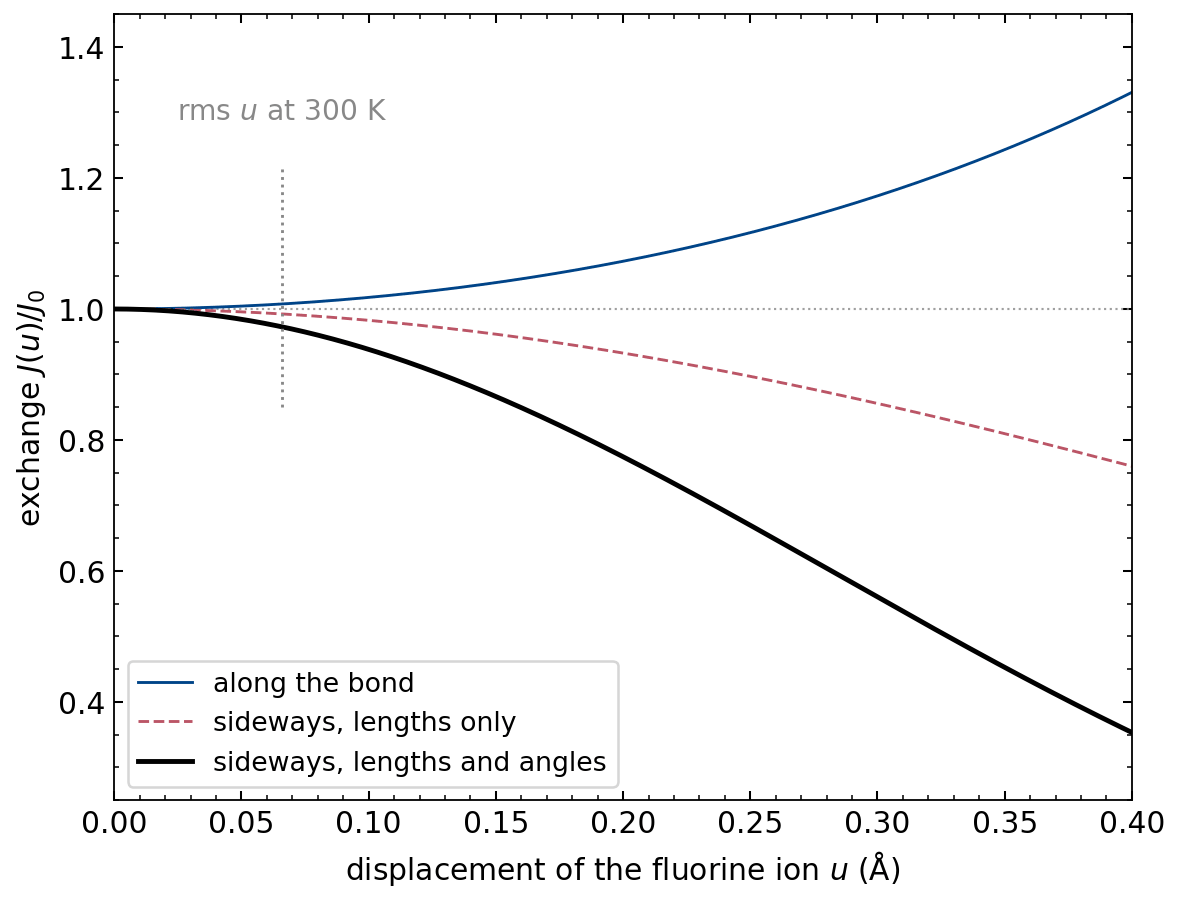

A fluorine ion sits midway between two nickel ions, 2.0 Å from each. Electrons hop from nickel to nickel through it, and this traffic makes the two nickel spins prefer to point in opposite directions. The figure shows how strong that preference is, relative to its resting value, when the fluorine moves and the nickels stay put. It comes from a simple hopping model with rough values for the crystal KNiF₃.

Let the ion drift 0.20 Å sideways. Each nickel–fluorine distance grows to $\sqrt{2.0^2+0.20^2}\approx2.01$ Å, a stretch of only 0.5%. The model's coupling falls as the 14th power of distance, so this costs about 7%: the dashed curve. Now drop to the thick black curve at the same position. The extra loss comes from direction: the electron clouds no longer line up along a straight path, and bending does more damage than stretching.

That loss has a price. With the spins held opposite, the straight bond lowers the energy by about 8 meV. Multiply this by the fraction missing from the black curve and you get nearly 2 meV, which the ion must pay to be where it is. The spins therefore push it back towards the middle, stiffening its sideways vibration. Were they forced parallel, the same curve would push it outwards.

So the ion returns, crosses the centre and swings out on the other side, where the bond bends just as much. The coupling weakens again. In one full vibration it dips twice, so it pulses at double the ion's frequency.

Send the ion along the bond instead, and the blue curve climbs: hopping gains more across the shortened gap than it loses across the widened one. This rise depends on the assumed power law. If hopping faded exponentially with distance, gain and loss would cancel and the blue curve would lie flat.